# Void growth behind a narrow finger: limits and scaling

A copper finger of length $L$ and width $w$ leaves the straight edge of a wide plate and ends at a via. A void under the via grows as its atoms diffuse into the stretched metal. With tension $s_0$ held on a half-circle of radius $R$ around the finger mouth, the void volume grows at the rate

$$\dot V = h\,\kappa\,\frac{s_0}{B}\,G,\qquad \frac1G=\frac Lw+S,\qquad S=\frac1\pi\ln\frac{4R}{w}.$$

Here $h$ is the common thickness, $\kappa$ the stress diffusivity and $B$ the modulus that links lost atoms to stress. $1/G$ is a resistance counted in squares: $L/w$ from the finger and $S$ from the plate.

## Premises and conventions

- Tension $\sigma$ is positive. A fraction $f$ of added atomic volume lowers it by $Bf$, with $s_0/B\ll1$.
- The flux of atomic volume is $\mathbf j=(\kappa/B)\nabla\sigma$: atoms move towards higher tension. Conservation, $\partial_t f=-\nabla\cdot\mathbf j$, then gives $\partial_t\sigma=\kappa\nabla^2\sigma$.
- The cap and side walls pass no atoms, and $\sigma$ does not vary through the thickness. The problem is two-dimensional.
- The void has a straight front across the finger. There $\sigma=0$, with surface energy left out. The void is short compared with $L$, so $L$ is held fixed.
- Quasi-steady means $\nabla^2\sigma=0$.
- The stress is taken as uniform across the mouth, and $R\gg w$.

## Dimensional analysis

The eight quantities $\dot V,h,\kappa,s_0,B,L,w,R$ contain three independent dimensions: length, time and stress. Five groups remain:

$$\frac{\dot V}{h\kappa},\quad \frac{s_0}{B},\quad \frac Lw,\quad \frac Rw,\quad \frac hw .$$

In two dimensions $h$ multiplies the flux and does nothing else, which removes $h/w$. The equations are linear in $\sigma$, which makes $s_0/B$ a factor. What is left is $\dot V=h\kappa(s_0/B)\,G(L/w,R/w)$.

The rate is therefore proportional to $h$, $s_0$ and $\kappa$, with no crossover in any of them under these premises. At fixed $\kappa$ it falls as $1/B$. At fixed atomic mobility $M=\kappa/B$ it does not depend on $B$.

## The two resistances

**Finger.** Let $\sigma_m$ be the tension at the mouth and $q$ the integral of the normal stress gradient across the finger. The linear profile gives $q=w\sigma_m/L$.

**Plate.** Put the origin at the middle of the mouth, with the plate at $y>0$, and use

$$x=\tfrac w2\cosh\mu\cos\nu,\qquad y=\tfrac w2\sinh\mu\sin\nu,\qquad \mu\ge0,\;0\le\nu\le\pi .$$

These coordinates are conformal, so a stress linear in $\mu$ is harmonic. The mouth is $\mu=0$. The closed edge is $\nu=0$ and $\nu=\pi$, and no flux crosses it. Both scale factors are equal, so the flux integral over a curve of constant $\mu$ is $q=\pi\,d\sigma/d\mu$.

Such a curve is half an ellipse whose semi-axes have the mean $(w/4)e^{\mu}$. Setting this mean equal to $R$ gives $\mu=\ln(4R/w)$, hence $q=(s_0-\sigma_m)/S$.

**Series.** Eliminating $\sigma_m$ gives $q=s_0/(L/w+S)$. With $\dot V=h(\kappa/B)q$ this is the stated result.

**Ellipse against circle.** Moving the held boundary outwards raises the resistance. The half-circle lies between the ellipse with major semi-axis $R$ and the one with minor semi-axis $R$, so its plate resistance lies between

$$\frac1\pi\operatorname{arcosh}\frac{2R}{w}\quad\text{and}\quad\frac1\pi\operatorname{arsinh}\frac{2R}{w}.$$

Expanding both for $R\gg w$ gives $S\mp w^2/(16\pi R^2)$ to leading order.

## Correction for the real mouth

For $L\gg w$ the assumption of uniform mouth stress can be removed. With $z=x+iy$, the map

$$z=\frac w\pi\left[\sqrt{\zeta^2-1}+\arcsin\frac1\zeta\right]$$

takes the upper half of the $\zeta$-plane to plate plus finger. It sends $\zeta=\pm1$ to the corners $z=\pm w/2$ and $\zeta=0$ to the far end of the finger. The stress is $(q/\pi)\ln|\zeta|$ plus a constant.

- Far out in the plate, $|\zeta|=\pi R/w$.
- On the finger's midline $\zeta=it$, so $y=(w/\pi)[\sqrt{1+t^2}-\operatorname{arsinh}(1/t)]$. For small $t$ this becomes $(w/\pi)[1+\ln(t/2)]$.

Setting $y=-L$ at the void gives $\ln t=\ln2-1-\pi L/w$. The total resistance is then

$$\frac{s_0}{q}=\frac Lw+\frac1\pi\ln\frac{\pi eR}{2w}=\frac Lw+S+\delta,\qquad \delta=\frac1\pi\ln\frac{\pi e}{8}.$$

The omitted terms are of order $t^2\propto e^{-2\pi L/w}$ and $(w/R)^2$. The extra resistance is $\delta=$ 0.0208 square. The simple formula thus gives a rate too high by the fraction $\delta G$. At $L=0$ the void front is the mouth itself, its stress is uniform, and this correction is absent.

## Regimes of the geometry

It helps to express the plate as an added finger length, $L_p=wS=(w/\pi)\ln(4R/w)$. Then $G=w/(L+L_p)$.

| Regime | $G$ with leading correction |
|---|---|
| finger-limited, $L\gg L_p$ | $\dfrac wL\left(1-\dfrac{L_p}{L}\right)$ |
| plate-limited, $L\ll L_p$ | $\dfrac1S\left(1-\dfrac{L}{L_p}\right)$ |

**Length.** The crossover is $L=L_p$, where each part carries half the stress drop. Below it the rate levels off at $G=1/S$. Above it the rate falls as $1/L$.

**Width.** For small $w$, $G\approx w/L$, with relative correction $-(w/\pi L)\ln(4R/w)$. On the plate-limited side, $G\approx\pi/\ln(4R/w)$, with relative correction $-\pi L/[w\ln(4R/w)]$. For $w\ll R$ the crossover is at $w\ln(4R/w)=\pi L$. For $L\ll R$ the smaller root is $w\approx\pi L/\ln(4R/\pi L)$ to leading logarithm.

A bound on $L$ follows without the premise $R\gg w$. For any mouth that fits in the half-circle, $w\le2R$, the plate resistance at uniform mouth stress is less than $(1/\pi)\operatorname{arsinh}(2R/w)$, by the comparison with the outer ellipse. At a crossover it equals $L/w$, so $L<(w/\pi)\operatorname{arsinh}(2R/w)$. The right side rises with $w$, so its largest value is at $w=2R$. A crossover width therefore requires

$$L<L_c=\frac{2R}{\pi}\operatorname{arsinh}1.$$

**Radius.** The plate term equals the finger term at $R_*=(w/4)e^{\pi L/w}$. For $w\ll R\ll R_*$ with $L\gg L_p$ the finger-limited row applies. For $\ln(4R/w)\gg\pi L/w$ the rate falls as $1/\ln(4R/w)$. Doubling $R$ adds $\ln2/\pi$ squares at any $R\gg w$.

**Local exponents.** Differentiating $\ln G$ gives

$$\frac{\partial\ln G}{\partial\ln L}=-\frac{L}{w}G,\qquad \frac{\partial\ln G}{\partial\ln w}=\left(\frac Lw+\frac1\pi\right)G,\qquad \frac{\partial\ln G}{\partial\ln R}=-\frac G\pi .$$

They add up to zero, as they must for a function of length ratios.

## Regimes of time

**Start-up.** Let the metal start at $s_0$ everywhere, and let the void open at $t=0$. For a finger-limited estimate, hold the mouth at $s_0$, which sets $S=0$. With $\tau=\kappa t/L^2$, the rate divided by its steady value has two equal forms:

$$1+2\sum_{n\ge1}e^{-n^2\pi^2\tau}=\frac1{\sqrt{\pi\tau}}\left(1+2\sum_{n\ge1}e^{-n^2/\tau}\right).$$

The early rate is therefore $\dot V=wh(s_0/B)\sqrt{\kappa/(\pi t)}$, independent of $L$, with relative correction $2e^{-1/\tau}$. The late rate is steady, with relative correction $2e^{-\pi^2\tau}$. The leading terms meet at $\tau=1/\pi$, that is, at $t_1=L^2/(\pi\kappa)$, where both corrections equal $2e^{-\pi}=$ 0.0864.

Integrating the transient over time adds a fixed volume $whL(s_0/B)/3$ to the steady growth.

**Exhaustion.** Now let the plate have a finite area $A$, no outside supply and one slowly falling tension $\sigma_p$. Neglect the finger's own stock. Atom balance gives $(Ah/B)\,\dot\sigma_p=-h(\kappa/B)G\sigma_p$, so

$$\sigma_p=s_0e^{-t/t_d},\qquad t_d=\frac{A}{\kappa G},\qquad V=\frac{Ahs_0}{B}\left(1-e^{-t/t_d}\right).$$

For $t\ll t_d$ the volume is $\dot V t\,[1-t/(2t_d)]$, with $\dot V$ the rate at $\sigma_p=s_0$. For $t\gg t_d$ it saturates at $Ahs_0/B$. The crossover is at $t_d$.

## Numbers for a capped copper finger

The finger is 70 nm wide and 3 µm long. The plate is a square of side 10 µm with the finger at the middle of one edge. The largest half-circle that fits has $R=$ 5 µm.

The model assumes a thickness of 100 nm, a tension of 200 MPa and a stress diffusivity of 1000 nm²/s. It also assumes rigid confinement, so that lost atoms must be made up by dilation and $B$ is the bulk modulus $(C_{11}+2C_{12})/3$. The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (Blaschke) give $B=$ 137 GPa. The rates and times below belong to this model.

| Quantity | Value |
|---|---|
| finger resistance $L/w$ | 42.9 squares |
| plate resistance $S$ | 1.80 squares |
| crossover length $L_p$ | 126 nm |
| upper bound on $L$ for a crossover width, $L_c$ | 2.81 µm |
| growth rate $\dot V$ | 3.27 nm³/s |
| start-up crossover $t_1$ | 0.796 h |
| plate diffusion time $R^2/\kappa$ | 6.94 h |
| time $t_v$ to a void of length $w$ | 41.6 h |
| exhaustion time $t_d$ | 1240 h |

**Geometry.** The finger is longer than $L_p$, so it limits the flux, and the plate supplies 4.03 % of the resistance. The finger is also longer than $L_c$: at this $L$ and $R$, no width up to $2R$ makes the plate resistance equal to the finger resistance. In radius, the crossover lies at $\log_{10}(R_*/w)=$ 57.9.

The factor $G$ levels off at $1/S$ for short fingers and approaches $w/L$ for long ones; at $L_p$, where these two limits meet, it is half their common value. The plot shows $G$ against $L$ on logarithmic axes, with $w=$ 70 nm and $R=$ 5 µm held fixed.

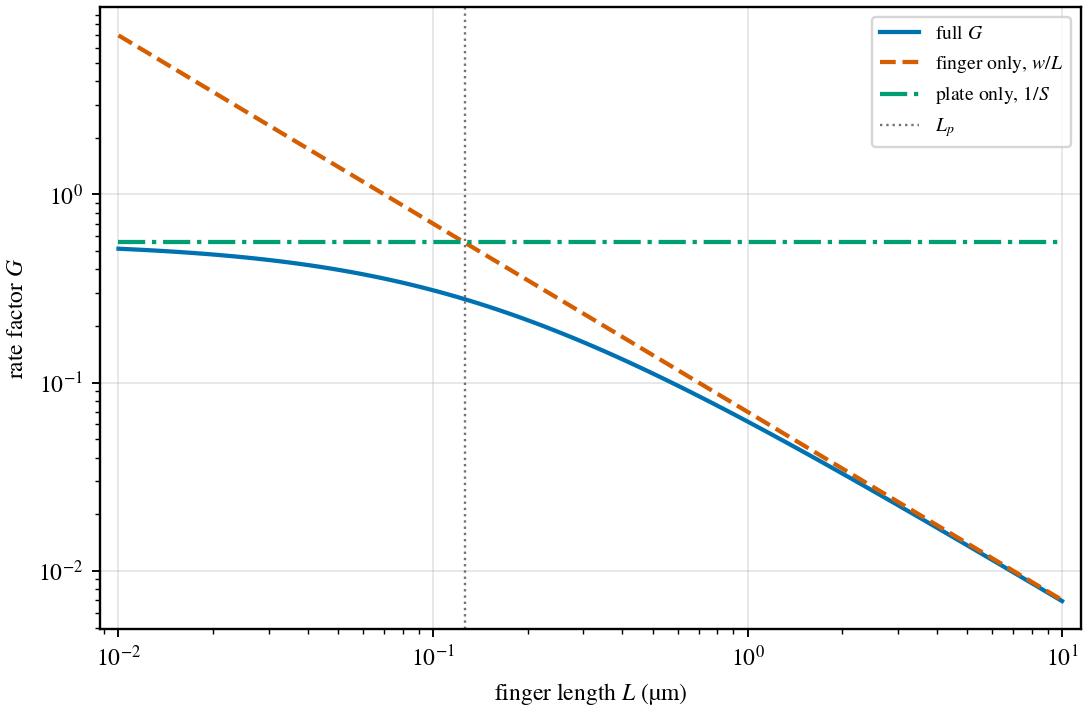

**Sensitivity.** The local exponents are −0.960 in $L$, 0.967 in $w$ and −0.00713 in $R$. Doubling $R$ lowers the rate by 0.492 %. The non-uniform mouth stress lowers it by 0.0465 %.

**Supply.** If the finger were cut off from the plate, its stock of tension would be spent at a void length $Ls_0/B=$ 4.38 nm, which is less than $w$. The plate can feed a void volume of 29.8 times $w^2h$. A void that fills the finger over a length $w$ therefore needs the plate as its source, although the finger sets the rate.

**Time window.** The order $t_1<R^2/\kappa<t_v<t_d$ holds here. By $t_v$ the start-up transient has added 2.09 % of $w^2h$, in the estimate with the mouth held at $s_0$. Over the same time, exhaustion lowers the plate tension by 3.30 %.